In cyclodisiloxane, $\mathrm{H_2Si(\mu\text{-}O)_2SiH_2}$, the two silicons face each other across a four-membered ring. Replace the ring by a planar rhombus of four Si–O springs with chosen round parameters, and give each diagonal a repulsion energy proportional to the inverse sixth power of its length, with strength $E_O$ for O···O. How hard do the silicons then push each other apart? That force is not plotted, but five readings give it.

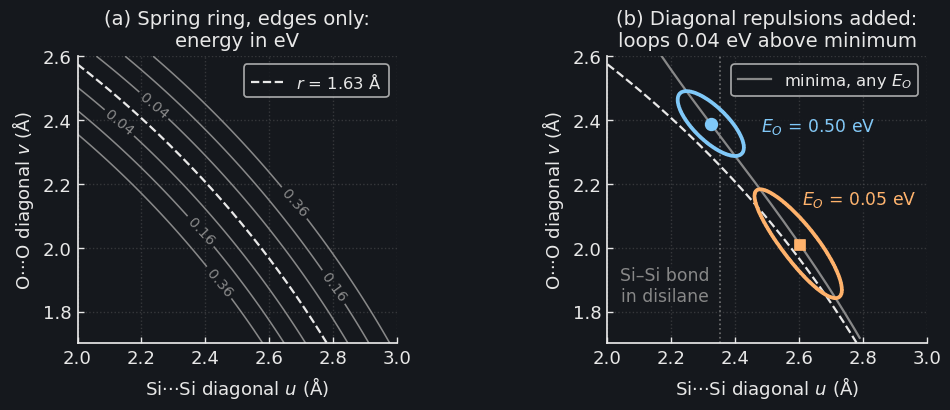

**Stiffness, from (a).** An edge has length $r=\tfrac12\sqrt{u^2+v^2}$, and the four springs together store $2k(r-r_0)^2$, with $r_0=1.63$ Å on the dashed curve. Along the bottom of the panel, $v=1.70$ Å, the two 0.36 eV contours end at $u=2.58$ and $2.98$ Å, each ±0.01 Å. These correspond to $r=1.545$ and $1.715$ Å, so 0.36 eV buys a stretch of 0.085 Å:

$$k=\frac{0.36}{2(0.085)^2}\approx25\pm2\ \text{eV/Å}^2 .$$

**Stretch, from the blue dot in (b).** Adding the repulsions moves the minimum off the dashed curve. The dot lies at $u=2.32$, $v=2.39$ Å, again ±0.01 Å each, which gives $r=1.665$ Å and

$$r-r_0=0.035\pm0.005\ \text{Å}.$$

**Force.** Two stretched edges pull each silicon inward, each with a component $u/2r$ along the diagonal. At the minimum the Si···Si repulsion balances them:

$$F=k(r-r_0)\,\frac{u}{r}\approx25\times0.035\times\frac{2.32}{1.665}\approx1.2\pm0.2\ \text{eV/Å},$$

or about 2 nN. Most of the uncertainty comes from the small stretch. Now compare the dot with the dotted line, the calculated bond length in disilane: the side on which it falls shows what separation the springs can enforce against this push, with no Si–Si attraction in the model.

**Coupling, from the loops.** Both loops are elongated roughly along the dashed curve. Trading one diagonal for the other costs little energy, while stretching the edges costs much. This is how a push between the oxygens reaches the silicons.

**Trend, from the grey curve.** Follow it from the blue dot to the orange square, where only $E_O$ has been reduced. The gap to the dashed curve, which is twice the edge stretch, narrows. Repeating the reading at the square gives $F\approx0.5\pm0.2$ eV/Å. The horizontal positions alone provide a check: the Si···Si repulsion law is unchanged, so its force scales as $u^{-7}$, and the shift in $u$ predicts a drop to about 0.45 of the blue value. Weakening the O···O repulsion therefore also relieves the Si···Si repulsion.

These forces belong to the spring ring. In the molecule, angular preferences at silicon and oxygen also help to set the shape, so its distances alone would not yield $F$.